# Low-field magnetoresistance and carrier density: two derivations

In the model treated here, a doped magnetic semiconductor channel becomes less resistive when a field aligns its local moments. Above the Curie temperature $T_c$ the change starts as the square of the magnetization,

$$-\frac{\Delta\rho}{\rho}=C\left(\frac{M}{M_s}\right)^2 ,\qquad \Delta\rho=\rho(M)-\rho(0)\ \text{at the same } T .$$

The Majumdar–Littlewood scaling says that $C$ is set by $(2k_F\xi_0)^{-2}$, where $k_F$ is the Fermi wavevector and $\xi_0$ the bare magnetic length. This tutorial derives $C$ twice, including the factor that multiplies this scale:

$$C=\frac{T}{T_c}\,\frac{F(z)}{(2k_F\xi_0)^2},\qquad F(z)=\frac{\ln(1+z)-\dfrac{z}{1+z}}{1-\dfrac{\ln(1+z)}{z}},\qquad z=(2k_F\xi)^2 ,$$

with $\xi$ the correlation length at temperature $T$ and zero field.

## Model and conventions

**Spins.** Each cell of a simple cubic lattice, with edge $a$ and volume $\Omega=a^3$, carries one classical spin, a unit vector $\mathbf S_i$. Its energy is

$$E=-\tfrac12\sum_{ij}J_{ij}\,\mathbf S_i\cdot\mathbf S_j-h\sum_i S_i^z ,$$

where $h$ is moment times field. The mean spin is $m=\langle S^z\rangle=M/M_s$. We write $\beta=1/k_BT$ and $t=T/T_c$, with $t>1$.

**Exchange range.** Let $J_q$ be the Fourier transform of $J_{ij}$. Up to $q=2k_F$ we take

$$J_q=J_0\,(1-\xi_0^2q^2).$$

This defines $\xi_0$.

**Carriers.** They fill a parabolic band of mass $m_c$ with two spin directions. They are degenerate, so

$$k_F=(3\pi^2n)^{1/3},\qquad n=x/a^3 ,$$

with $x$ carriers per magnetic cell. They couple to the spins through

$$V(\mathbf r)=-G\sum_i \mathbf S_i\cdot\boldsymbol\sigma\,\delta(\mathbf r-\mathbf R_i),$$

where $\boldsymbol\sigma$ are the Pauli matrices. We keep the leading order in $G$, at which $\rho\propto G^2$. The splitting of the carrier band by the mean spin then enters at higher order and drops out.

**Fluctuations.** The spins are static during a collision. What scatters is

$$S_\alpha(q)=\frac1N\left\langle\Big|\sum_i\delta S_i^\alpha e^{-i\mathbf q\cdot\mathbf R_i}\Big|^2\right\rangle,\qquad \delta\mathbf S_i=\mathbf S_i-\langle\mathbf S_i\rangle .$$

The mean spin is periodic, so its Fourier components sit at reciprocal lattice vectors. We take $2k_F<\pi/a$, which keeps all of them except $q=0$ outside the range of momentum transfers, and $q=0$ relaxes no momentum.

## Route 1: Boltzmann equation and molecular-field response

### Step 1: the scattering rate

In a sample of volume $V_0=N\Omega$, Fermi's golden rule gives the rate from $\mathbf k$ to $\mathbf k'=\mathbf k+\mathbf q$. Reversing the $x$ components of all spins leaves $E$ unchanged, and so does reversing the $y$ components. Correlations between different components therefore vanish. The sum over final carrier spins gives

$$\frac{2\pi}{\hbar}\,\frac{NG^2}{V_0^2}\,S(q)\,\delta(\varepsilon_{k'}-\varepsilon_k),\qquad S(q)=\sum_\alpha S_\alpha(q).$$

For elastic scattering in an isotropic band, the Boltzmann equation is solved by a relaxation time in which each collision counts with weight $1-\cos\theta$. With the density of states per spin $D=m_ck_F/2\pi^2\hbar^2$,

$$\frac1\tau=\frac{2\pi D\,G^2}{\hbar\Omega}\;\frac12\int_0^\pi S(q)\,(1-\cos\theta)\sin\theta\,d\theta .$$

On the Fermi sphere $q=2k_F\sin(\theta/2)$. Put $y=q/2k_F$. Then $1-\cos\theta=2y^2$ and $\sin\theta\,d\theta=4y\,dy$, so

$$\frac1\tau=\frac{2\pi D\,G^2}{\hbar\Omega}\;4\int_0^1y^3\,S(2k_Fy)\,dy,\qquad \rho=\frac{m_c}{ne^2\tau}.$$

The factor $y^3$ favors large momentum transfers, and geometry ends the range at $2k_F$.

### Step 2: the response of one spin

A free classical spin in a reduced field $\mathbf b$ (energy divided by $k_BT$) has mean length

$$L(b)=\coth b-\frac1b=\frac b3-\frac35\left(\frac b3\right)^3+\dots$$

along $\mathbf b$. In molecular-field theory $b=\beta(h+J_0m)$ and $m=L(b)$. Inverting the series gives

$$b=3m+\tfrac95m^3+\dots$$

A small extra field along $\mathbf b$ changes the mean spin by $g_L=dL/db$ per unit of reduced field. A small transverse field rotates the mean spin, with response $g_T=L/b$. Hence

$$\frac1{g_L}=\frac{db}{dm}=3\left(1+\tfrac95m^2\right),\qquad \frac1{g_T}=\frac bm=3\left(1+\tfrac35m^2\right).$$

### Step 3: Ornstein–Zernike fluctuations in a field

Now apply a weak field that varies as $e^{i\mathbf q\cdot\mathbf R}$. Each spin feels it together with the exchange field of its neighbors:

$$\delta m_\alpha=\beta g_\alpha(\delta h_\alpha+J_q\,\delta m_\alpha).$$

Solve for $\delta m_\alpha/\delta h_\alpha$ and divide by $\beta$, as the classical fluctuation–dissipation theorem requires:

$$S_\alpha(q)=\frac{1}{1/g_\alpha-\beta J_q}.$$

At $m=0$ this diverges at $q=0$ when $\beta J_0=3$. So $k_BT_c=J_0/3$ and $\beta J_0=3/t$, which gives

$$S_\alpha(q)=\frac{t/3}{r_\alpha+\xi_0^2q^2},\qquad r_\alpha=\frac{t}{3g_\alpha}-1 .$$

In zero field all three components have $r=t-1$, and the correlation length is $\xi=\xi_0/\sqrt r$. With magnetization,

$$r_T=r+\tfrac{3}{5}\,t\,m^2\ \text{(two components)},\qquad r_L=r+\tfrac{9}{5}\,t\,m^2\ \text{(one component)}.$$

The average shift over the three components is $t\,m^2$, because $(\tfrac35+\tfrac35+\tfrac95)/3=1$.

### Step 4: integrate, then differentiate

Write $K=2k_F\xi_0$. Each component contributes to $\rho$ in proportion to

$$W(r)=4\int_0^1\frac{y^3\,dy}{r+K^2y^2}=\frac2{K^2}\left[1-\frac{\ln(1+z)}z\right],\qquad z=\frac{K^2}r=(2k_F\xi)^2 .$$

Its derivative is

$$W'(r)=-\frac2{K^4}\left[\ln(1+z)-\frac z{1+z}\right].$$

To first order in $m^2$ the sum over components is $3\,(W+t\,W'm^2)$. Therefore

$$-\frac{\Delta\rho}\rho=-t\,\frac{W'}W\,m^2=\frac{t\,F(z)}{K^2}\,m^2 ,$$

which is the stated result.

## Route 2: dissipated power and Landau free energy

This route uses neither a collision integral nor a scattering angle. It computes the heat produced when the carriers drift past the spins. The spin fluctuations come from the curvature of a free energy.

### Step 1: heat in the drifting frame

Let the whole Fermi sea drift with velocity $\mathbf v$. In the frame that moves with it, the carriers are in equilibrium and the spin pattern slides past. A Fourier component $\mathbf q$ of that pattern then oscillates in time and transfers the energy $\hbar\omega=-\hbar\,\mathbf q\cdot\mathbf v$ along with the momentum $\hbar\mathbf q$.

Add the absorption at $\mathbf q$ and the emission at $-\mathbf q$, and include both initial carrier spins. The absorbed power is

$$P=\frac12\sum_{\mathbf q}\frac{NG^2}{V_0^2}\,S(q)\;\frac{4\pi}\hbar\;\hbar\omega\,A(q,\omega),$$

$$A(q,\omega)=\sum_{\mathbf k}(f_{\mathbf k}-f_{\mathbf k+\mathbf q})\,\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-\hbar\omega),$$

where $f$ is the Fermi step.

### Step 2: count the transitions

The delta function fixes the component $k_\parallel$ of $\mathbf k$ along $\mathbf q$ through

$$q^2+2qk_\parallel=\frac{2m_c\omega}\hbar ,$$

and supplies a factor $m_c/\hbar^2q$. At this $k_\parallel$ the two Fermi steps are discs, with areas $\pi(k_F^2-k_\parallel^2)$ and $\pi[k_F^2-(k_\parallel+q)^2]$. Their difference is

$$\pi(q^2+2qk_\parallel)=\frac{2\pi m_c\omega}\hbar .$$

So

$$A=\frac{V_0}{8\pi^3}\,\frac{m_c}{\hbar^2q}\,\frac{2\pi m_c\omega}\hbar=\frac{V_0m_c^2\,\omega}{4\pi^2\hbar^3q}.$$

For slow drift $k_\parallel\to-q/2$, and the discs exist for $q<2k_F$. Here the cutoff comes from the available electron–hole pairs.

### Step 3: the resistivity

Average $(\mathbf q\cdot\mathbf v)^2$ over directions, which gives $q^2v^2/3$, and replace the sum over $\mathbf q$ by $V_0\int q^2dq/2\pi^2$. The heat per volume equals $\rho j^2$ with $j=nev$. Hence

$$\rho=\frac{G^2m_c^2}{3\pi(2\pi)^2\hbar^3\,\Omega\,n^2e^2}\int_0^{2k_F}q^3S(q)\,dq .$$

Insertion of $k_F^3=3\pi^2n$ turns the formula of Route 1 into this one, prefactor included.

### Step 4: the curvature of the free energy

The logarithm of the partition function of a free spin, relative to zero field, is

$$\ln\frac{\sinh b}b=\frac{b^2}6-\frac15\left(\frac{b^2}6\right)^2+\dots$$

Its Legendre transform $s(m)=\max_b[\,bm-\ln(\sinh b/b)\,]$ is the entropy cost, in units of $k_B$, of holding the mean spin at length $m$. The quadratic part alone gives $b=3m$ and $s=\tfrac32m^2$. A small change of the function shifts its maximum, to first order, by the change evaluated at the old maximum. The quartic term thus adds $\tfrac15\left(\tfrac32m^2\right)^2$:

$$s(m)=\tfrac32m^2+\tfrac15\left(\tfrac32m^2\right)^2+\dots$$

Give every site a local mean spin $\mathbf m_i$ and weight each pattern by $e^{-\Phi}$, where

$$\Phi=\sum_is(m_i)-\tfrac12\beta\sum_{ij}J_{ij}\,\mathbf m_i\cdot\mathbf m_j-\beta h\sum_im_i^z .$$

Expanded to second order about the uniform minimum, this is a Gaussian. Its variance for component $\alpha$ is $1/(s_{\alpha\alpha}-\beta J_q)$, where $s_{\alpha\alpha}$ is the second derivative of $s$ along axis $\alpha$. At $m=0$ each $s_{\alpha\alpha}$ equals 3.

### Step 5: one Laplacian replaces three components

To first order, the change of the summed fluctuations involves only the sum of the changes in $s_{\alpha\alpha}$. That sum is the Laplacian of the quartic term in spin space. Since $\nabla^2m^p=p(p+1)\,m^{p-2}$ in three dimensions, it equals $9m^2$:

$$\delta S(q)=-\frac{9m^2}{(3-\beta J_q)^2},\qquad 3-\beta J_q=\frac3t\,(r+K^2y^2).$$

The relative change of the resistivity follows at once:

$$-\frac{\Delta\rho}\rho=t\,m^2\;\frac{\displaystyle\int_0^1\frac{y^3\,dy}{(r+K^2y^2)^2}}{\displaystyle\int_0^1\frac{y^3\,dy}{r+K^2y^2}} .$$

Substitute $u=K^2y^2/r$. The upper integral becomes

$$\frac{K^{-4}}{2}\int_0^z\frac{u\,du}{(1+u)^2}=\frac{K^{-4}}{2}\left[\ln(1+z)-\frac z{1+z}\right],$$

and the lower one becomes $\tfrac{r}{2}\,[z-\ln(1+z)]/K^4$. With $1/r=z/K^2$ their ratio is $F(z)/K^2$. So $C=t\,F(z)/K^2$ again.

## From the formula to the density scaling

The carrier density enters through $k_F$. Define the scaling estimate

$$C_0=\frac1{(2k_F\xi_0)^2}=\frac{x^{-2/3}}{4(3\pi^2)^{2/3}}\left(\frac a{\xi_0}\right)^2 .$$

The number $4(3\pi^2)^{2/3}$ is 38.3. For $\xi_0=a$ this gives the compact rule $C_0=x^{-2/3}$ divided by 38.

**How $C$ relates to $C_0$.** The factor $1/(r+K^2y^2)$ lies between its value at $y=1$ and its value at $y=0$. Applied to the ratio of integrals in Route 2, this gives

$$\frac t{r+K^2}\le C\le\frac tr .$$

The lower bound is what one gets by evaluating the fluctuations at $q=2k_F$ alone. It tends to $C_0$ as $T\to T_c$. Moreover,

$$tK^2-(t-1+K^2)=(t-1)(K^2-1),$$

so for $K\ge1$ the lower bound is at least $C_0$ at every $T>T_c$. In that range the full coefficient does not fall below the scaling estimate.

**The factor $F$.** For small $z$, $F\to z$ and $C\to t/r$, which no longer depends on density. For large $z$, $F\to\ln z-1$. The value $F=1$ is reached at $z=$ 2.16, that is, at $2k_F\xi=$ 1.47. When channels with the same $a$ and $\xi_0$ are compared at equal $z$, $C/t$ scales as $x^{-2/3}$. When they are compared at equal temperature and $T_c$, the local exponent is

$$\frac{d\ln C}{d\ln x}=-\frac23\left(1-\frac{d\ln F}{d\ln z}\right),$$

and it approaches $-2/3$ logarithmically as $z$ grows.

**The choice of $\xi_0$.** Expanding $J_q$ for cubic symmetry gives $\xi_0^2=\sum_RJ(R)R^2/6J_0$. Nearest-neighbor exchange has $\xi_0^2=a^2/6$, which makes $C_0$ six times the value for $\xi_0=a$. The choice $\xi_0=a$ therefore describes an exchange of longer range.

**A limit on the density.** A spin has no exchange with itself, so $J_q$ averages to zero over the Brillouin zone. The sphere of radius $2k_F$ fills a fraction $4x$ of the zone, and inside it the mean of $J_q$ is $J_0-\tfrac35J_0K^2$. Outside it $J_q$ cannot exceed $J_0$, or order would set in first at another wavevector. Together these conditions require

$$\frac{12}{5}\,xK^2\le1 .$$

For $\xi_0=a$ this means $x\le$ 0.0664.

## A model channel in numbers

Take a model channel at 165 K with these assumed parameters: $T_c=$ 150 K, $a=$ 0.5 nm, $\xi_0=$ 0.5 nm and a moment of 4 Bohr magnetons per cell. Then $r=$ 0.100. The three assumed carrier fillings in the table share all these parameters.

| $x$ | $n$ (cm$^{-3}$) | $(2k_F\xi_0)^2$ | $z$ | $F(z)$ | $C_0$ | $C$ |
|---|---|---|---|---|---|---|
| 0.005 | 4.00 × 10¹⁹ | 1.12 | 11.2 | 2.04 | 0.893 | 2.00 |
| 0.02 | 1.60 × 10²⁰ | 2.82 | 28.2 | 2.74 | 0.355 | 1.07 |
| 0.05 | 4.00 × 10²⁰ | 5.20 | 52.0 | 3.24 | 0.192 | 0.685 |

The coefficient falls as the filling rises, and in each row $C$ exceeds $C_0$. At $x=$ 0.02 the local exponent is −0.473, weaker than $-2/3$ because $F$ still grows with density.

The full coefficient $C$ stays above the scaling estimate $C_0$ over the whole range of fillings, and both fall most steeply at the dilute end. The curves show the two coefficients against $x$ at $T=$ 165 K, with $T_c=$ 150 K and $a=\xi_0=$ 0.5 nm held fixed.

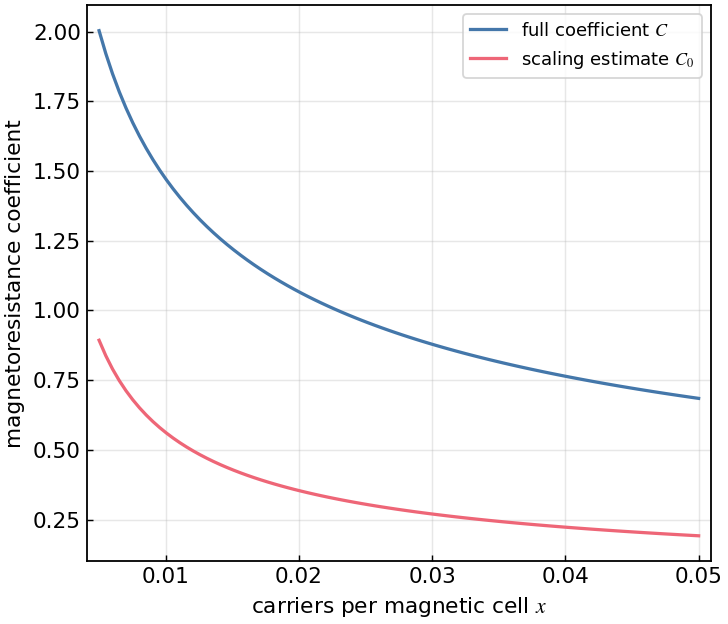

To turn $C$ into a device signal, insert the magnetization. Linearizing $m=L(b)$ gives the Curie–Weiss law

$$m=\frac{\mu B}{3k_B(T-T_c)} .$$

At $B=$ 0.5 T this is $m=$ 0.0299. For $x=$ 0.02 the resistivity then drops by 0.0951 %. Solving $m=L(b)$ and integrating the fluctuations without any expansion in $m$ gives 0.0939 %.

The expansion requires the shift of $r$ to be small compared with $r$ itself, $t\,m^2\ll r$. Here the ratio $t\,m^2/r$ is 0.00980.

## Reading a coefficient that looks too large

Suppose a measured coefficient $C_{\rm obs}$ exceeds $C_0$. That alone does not call for another mechanism, since $tF(z)$ can supply the difference. The comparison to make is with the full $C$.

Now let the resistivity be a sum of contributions, and let spin scattering make up a fraction $w<1$ of it in zero field. If the rest has its own coefficient $C_2$, then

$$C_{\rm obs}=wC+(1-w)C_2 .$$

Field-independent scattering has $C_2=0$ and lowers the coefficient to $wC$. It cannot explain an excess. If $C_{\rm obs}>C$, the equation requires $C_2>C$: within this model, the remaining part of the resistivity must respond to magnetization more strongly than spin scattering does.

As an exercise, take a made-up reading $C_{\rm obs}=$ 3 at $x=$ 0.02 and an assumed fraction $w=$ 0.6. The other contribution then needs $C_2=$ 5.90. This number sets a target for any mechanism that adds a separate term to the resistivity, but it does not identify one. The excess may also mean that a premise listed below fails.

## What each route assumes

**Both routes** assume:

- classical spins, one per cell, in thermal equilibrium, static during a collision and treated at molecular-field level with Gaussian fluctuations;
- $T>T_c$ and $t\,m^2\ll r$;
- $J_q=J_0(1-\xi_0^2q^2)$ up to $q=2k_F$, with $2k_F<\pi/a$;
- degenerate carriers in a parabolic band, coupled weakly enough for the leading order in $G$;
- spin scattering as the sole source of resistivity, unless the fraction $w$ is introduced.

**In addition, Route 1** assumes that the Boltzmann equation holds, with independent collisions. It obtains the fluctuations from linear response through the fluctuation–dissipation theorem.

**In addition, Route 2** assumes that the carriers drift as a rigidly displaced Fermi sea and that the drift is slow enough for the heat to be quadratic in $v$. It obtains the fluctuations from the weight $e^{-\Phi}$, which treats the local mean spins as Gaussian variables about the uniform state.

The transport arguments share the golden-rule rate but differ in method: one follows the loss of momentum, the other the production of heat. The magnetic arguments differ in method but share the molecular-field premise. Their agreement therefore checks the algebra and the transport weight, and leaves the shared premises untested.